\section*{Slowest transfer mode under a charge-coupled gate: response to changed conditions}

\subsection*{Question (35 marks)}

Electrons are transferred from beneath one gate of a model silicon charge-coupled device. The gate extends from $x=0$ to $x=L$, with $L=$ 15 $\mu$m. The fringing field is taken as constant and equal to its minimum, 20 V/cm, under the whole gate. The temperature is 300 K, and the electron mobility has the assumed value 1000 cm$^2$/(V s).

\textbf{Premises and conventions.} $n(x,t)$ is the number of electrons per unit length, and the particle flux $J$ is positive towards $x=L$. $E>0$ denotes the magnitude of the field, whose force drives electrons towards $x=L$ with speed $v=\mu E$. The packet is so small that its own field is left out. Trapping and generation are left out too. The end $x=0$ passes no flux, and the next well is a perfect sink, $n(L,t)=0$. The electrons are nondegenerate, so $D=\mu V_T$ with $V_T=k_BT/q$, where $q$ is the elementary charge. The mobility does not depend on field or temperature. In each part, every quantity not named as changed keeps its original value.

\begin{enumerate}
\item[(a)] Derive the late decay rate $1/\tau$ of the charge under the gate. (6)
\item[(b)] Evaluate $\tau$ for the original conditions. (3)
\item[(c)] Find how the rate responds to the ratio of drift to diffusion, and bound it by elementary functions. (5)
\item[(d)] Predict, then calculate, the effect of removing the field and of raising it to 40 V/cm. (5)
\item[(e)] Do the same for a gate of length 30 $\mu$m. (3)
\item[(f)] Do the same for an assumed mobility of 500 cm$^2$/(V s). (2)
\item[(g)] Do the same for cooling to 250 K. Repeat the cooling for a gate with a field of 100 V/cm, and find the field at which the sign of the response changes. (8)
\item[(h)] An interval of 100 ns lies wholly in the late regime, where the slowest mode alone is kept. Predict, then calculate, how the field change to 40 V/cm alters the fraction of charge that survives this interval. (3)
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) The slowest mode}

The flux and the continuity equation are
\begin{equation}
J=vn-D\frac{\partial n}{\partial x},\qquad
\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2}-v\frac{\partial n}{\partial x}.
\label{eq:transport}
\end{equation}
Put $n=e^{-t/\tau}e^{vx/(2D)}g(x)$. The exponential in $x$ removes the first derivative and leaves
\begin{equation}
Dg''=\left(\frac{v^2}{4D}-\frac1\tau\right)g .
\end{equation}
With $g''=-k^2g$ this gives
\begin{equation}
\frac1\tau=\frac{v^2}{4D}+Dk^2 .
\label{eq:rate}
\end{equation}
(2 marks)

The sink requires $g(L)=0$, so $g=\sin[k(L-x)]$. Zero flux at $x=0$ then requires
\begin{equation}
\frac v2\sin kL+Dk\cos kL=0,
\qquad\mbox{or}\qquad
\tan kL=-\frac{2Dk}{v}.
\label{eq:root}
\end{equation}
(2 marks)

It remains to identify the smallest $k^2$. A negative value, $k=i\kappa$, would require $(v/2)\sinh\kappa L+D\kappa\cosh\kappa L=0$, whose left side is positive for $\kappa>0$. For $k=0$ the solution is $g=L-x$, and its flux at $x=0$ is $vL/2+D$, which is not zero. For $0<kL\le\pi/2$ the left side of the first form of (\ref{eq:root}) is positive. Now define
\begin{equation}
\theta=kL,\qquad p=\frac{vL}{2D}=\frac{EL}{2V_T}.
\end{equation}
The root condition becomes $p=-\theta\cot\theta$. Its derivative, $-\cot\theta+\theta/\sin^2\theta$, is positive for $\pi/2<\theta<\pi$, and $p$ runs from zero to infinity across this interval. Each $p>0$ therefore has one root there, and this root belongs to the slowest mode. (1 mark)

The mode governs the late charge for every nonnegative, nonzero initial packet. By Sturm--Liouville theory the modes are complete and orthogonal with weight $e^{-vx/D}$. The amplitude of the slowest one is proportional to
\begin{equation}
\int_0^L e^{-vx/(2D)}\sin[k(L-x)]\,n(x,0)\,dx>0,
\end{equation}
because the sine is positive under the gate when $kL<\pi$. (1 mark)

\subsubsection*{(b) Original conditions}

In the scaled variables,
\begin{equation}
\frac1\tau=\frac{D}{L^2}F(p),\qquad F(p)=p^2+\theta^2,\qquad p\sin\theta+\theta\cos\theta=0 .
\label{eq:scaled}
\end{equation}
The thermal voltage is 25.9 mV and the diffusion coefficient is 25.9 cm$^2$/s. Hence $p=$ 0.580, and the root between $\pi/2$ and $\pi$ is $\theta=$ 1.87. These give $F=$ 3.84 and
\begin{equation}
\tau=\frac{L^2}{DF}=22.7\ \mathrm{ns}.
\end{equation}
(3 marks)

\subsubsection*{(c) Response of the rate}

From $p=-\theta\cot\theta$ and $F=p^2+\theta^2=\theta^2/\sin^2\theta$,
\begin{equation}
\frac{dp}{d\theta}=\frac{p+F}{\theta}.
\label{eq:dp}
\end{equation}
Therefore
\begin{equation}
\frac{dF}{dp}=2p+\frac{2\theta^2}{F+p}=\frac{2F(1+p)}{F+p},
\label{eq:slope}
\end{equation}
where $\theta^2=F-p^2$ was used. The logarithmic response is
\begin{equation}
s=\frac{d\ln F}{d\ln p}=\frac{2p(1+p)}{F+p},\qquad 0<s<2 .
\label{eq:s}
\end{equation}
The upper limit follows from $p^2<F$. (3 marks)

Since $F>\theta^2>\pi^2/4>1$, the slope (\ref{eq:slope}) exceeds 2. Since $F<F+p$, it is smaller than $2(1+p)$. At $p=0$ the root is $\theta=\pi/2$ and $F=\pi^2/4$. Integration from there gives, for $p>0$,
\begin{equation}
\frac{\pi^2}{4}+2p<F(p)<\frac{\pi^2}{4}+2p+p^2 .
\label{eq:window}
\end{equation}
This window predicts the size of a change without solving for a new root. (2 marks)

The exact $F(p)$ is compared here with its two elementary bounds from (\ref{eq:window}); the vertical line marks the original conditions, $p=$ 0.580. All three curves start from $\pi^2/4$ at $p=0$, and the window widens as $p$ grows. Over the range shown, $F$ lies closer to the upper bound than to the lower one.

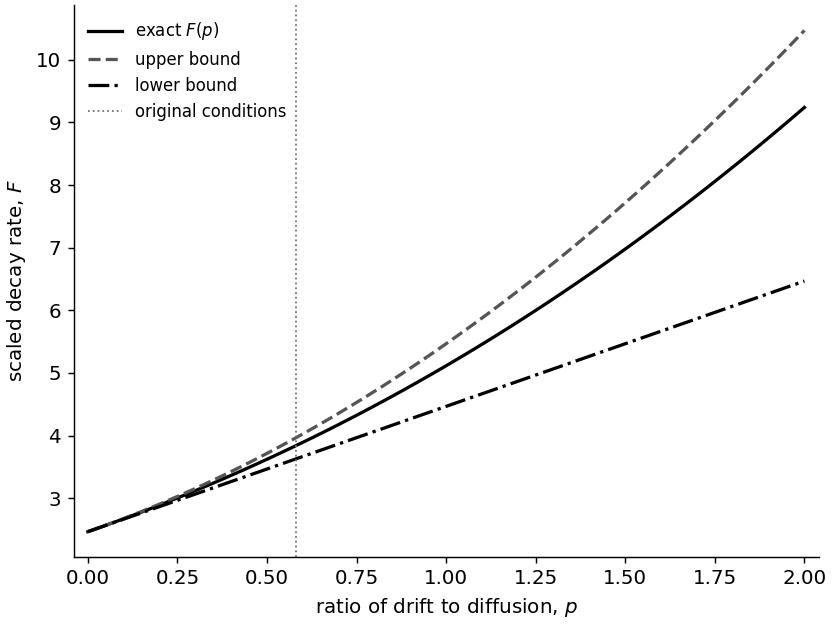

\subsubsection*{(d) Changed field}

\textbf{Reasoning: field removed.} $D$ and $L$ stay fixed while $p$ falls to zero. $F$ increases with $p$, so $\tau$ must grow. The factor of growth is $F(p)/F(0)$, and (\ref{eq:window}) places it between
\begin{equation}
1+\frac{8p}{\pi^2}\qquad\mbox{and}\qquad 1+\frac{8p+4p^2}{\pi^2},
\end{equation}
that is, between 1.47 and 1.61. (1 mark)

\textbf{Calculation.} With $v=0$ the flux condition is $\cos kL=0$, hence
\begin{equation}
\tau=\frac{4L^2}{\pi^2D}=35.3\ \mathrm{ns}.
\end{equation}
The time constant grows by the factor 1.56, inside the predicted window. (1 mark)

\textbf{Reasoning: field raised.} A field of 40 V/cm doubles $p$, so $F$ rises and $\tau$ falls. From (\ref{eq:window}) at the new $p$, divided by the original $F$, the rate must rise by a factor between 1.25 and 1.60. Doubling the drift speed thus does not double the rate. (1 mark)

\textbf{Calculation.} The new values are $p=$ 1.16, $\theta=$ 2.08 and $F=$ 5.67. Then
\begin{equation}
\tau=15.3\ \mathrm{ns}.
\end{equation}
The rate rises by the factor 1.48, and $\tau$ is shortened by 32.3 \%. (2 marks)

\subsubsection*{(e) Longer gate at the same field}

\textbf{Reasoning.} Length enters (\ref{eq:scaled}) twice: through $L^{-2}$ and through $p\propto L$. The combined response is
\begin{equation}
\frac{d\ln(1/\tau)}{d\ln L}=-2+s<0,
\end{equation}
by (\ref{eq:s}). A longer gate is therefore slower for every $p>0$. Doubling $L$ would multiply $\tau$ by four if $F$ stayed fixed. Here $p$ doubles and $F$ increases, so the factor is smaller than four. The window for the new $F$ puts it between 2.50 and 3.21. (2 marks)

\textbf{Calculation.} Since $p$ depends on the product $EL$, it has the same value as in the raised-field case of part (d), and the same root applies:
\begin{equation}
\tau=\frac{L^2}{DF}=61.4\ \mathrm{ns}.
\end{equation}
The time constant grows by the factor 2.71. (1 mark)

\subsubsection*{(f) Lower mobility}

\textbf{Reasoning.} Drift speed and diffusion coefficient are both proportional to $\mu$. Their ratio, and with it $p$, $\theta$ and $F$, is unchanged. The rate is proportional to $D$, so halving $\mu$ must double $\tau$. (1 mark)

\textbf{Calculation.} With the new diffusion coefficient, 12.9 cm$^2$/s,
\begin{equation}
\tau=45.3\ \mathrm{ns},
\end{equation}
which is 2 times the original value. (1 mark)

\subsubsection*{(g) Cooling at fixed mobility}

\textbf{Reasoning: sign.} Cooling lowers $D\propto T$ and raises $p\propto1/T$. The two effects oppose each other:
\begin{equation}
\frac{d\ln(1/\tau)}{d\ln T}=1-s .
\label{eq:temp}
\end{equation}
By (\ref{eq:s}), the condition $s<1$ is equivalent to $2p+2p^2<F+p$, or
\begin{equation}
p^2+p<\theta^2 .
\label{eq:criterion}
\end{equation}
Because $\pi/2<\theta<\pi$, two sufficient tests need no root. If $p^2+p<\pi^2/4$ throughout the cooling, the transfer becomes slower. If $p^2+p>\pi^2$ throughout the cooling, it becomes faster. (2 marks)

At 20 V/cm, $p$ rises from 0.580 to 0.696 during cooling. The largest value of $p^2+p$ on the way is 1.18, below $\pi^2/4=$ 2.47. The transfer becomes slower throughout. At 100 V/cm, $p$ starts at 2.90 and rises. The smallest value of $p^2+p$ is 11.3, above $\pi^2=$ 9.87. The transfer becomes faster throughout. (1 mark)

\textbf{Reasoning: size.} In the first case $0<s<1$, so integration of (\ref{eq:temp}) places the factor in $\tau$ between 1 and 1.20, the ratio of the initial to the final temperature. In the second case $1<s<2$, and the factor lies between 0.833 and 1. (1 mark)

\textbf{Calculation.} The roots of (\ref{eq:scaled}) at both temperatures give the following values.

\begin{center}
\begin{tabular}{ccccc}
$E$ (V/cm) & $T$ (K) & $\theta$ & $F$ & $\tau$ (ns)\\
\hline
20 & 300 & 1.87 & 3.84 & 22.7\\
20 & 250 & 1.92 & 4.17 & 25.1\\
100 & 300 & 2.44 & 14.4 & 6.05\\
100 & 250 & 2.52 & 18.4 & 5.66
\end{tabular}
\end{center}

Cooling multiplies $\tau$ by 1.11 at the lower field and by 0.935 at the higher field. Both signs and both sizes agree with the predictions. (2 marks)

\textbf{Field of the sign change.} The response vanishes when
\begin{equation}
\theta^2=p^2+p,\qquad p=-\theta\cot\theta .
\label{eq:cross}
\end{equation}
This has one solution. For $p\le1/2$, $p^2+p\le3/4<\theta^2$, so no crossing occurs there. For $p>1/2$, equation (\ref{eq:dp}) gives
\begin{equation}
\frac{d\theta^2}{dp}=\frac{2\theta^2}{F+p}<2<2p+1,
\end{equation}
so $\theta^2-p^2-p$ decreases. It becomes negative once $p^2+p$ exceeds $\pi^2$. Numerical solution gives $\theta=$ 2.25 and $p=$ 1.80. At 300 K and the original length the corresponding field is
\begin{equation}
E=\frac{2V_Tp}{L}=62.1\ \mathrm{V/cm}.
\end{equation}
Below this field a small cooling from 300 K lengthens $\tau$; above it, the same cooling shortens $\tau$. (2 marks)

\subsubsection*{(h) Surviving charge}

\textbf{Reasoning.} Over an interval $\Delta t$ in the late regime the charge is multiplied by $S=e^{-\Delta t/\tau}$. If a change multiplies the rate by $r$, the new fraction is
\begin{equation}
S_{\rm new}=e^{-r\Delta t/\tau}=S^{\,r}.
\label{eq:survive}
\end{equation}
The raised field has $r>1$, and $S<1$, so less charge survives. The original fraction is 1.21 \%. With the bounds on $r$ from part (d), the new fraction must lie between 0.0868 \% and 0.408 \%. (2 marks)

\textbf{Calculation.} The time constant at 40 V/cm gives a surviving fraction of 0.148 \%. The fraction falls by a factor of 8.22, while $\tau$ falls by a factor of 1.48. (1 mark)

\subsubsection*{Summary of the responses}

\begin{center}
\begin{tabular}{lcc}
Single change from the original conditions & $\tau$ (ns) & new $\tau$ / original $\tau$\\
\hline
Field removed & 35.3 & 1.56\\
Field raised to 40 V/cm & 15.3 & 0.677\\
Gate lengthened to 30 $\mu$m & 61.4 & 2.71\\
Mobility lowered to 500 cm$^2$/(V s) & 45.3 & 2\\
Cooled to 250 K at fixed mobility & 25.1 & 1.11
\end{tabular}
\end{center}

The absolute times rest on the assumed mobilities. For every row except the mobility change, the ratio is independent of the mobility value, because a common $\mu$ cancels between the two time constants.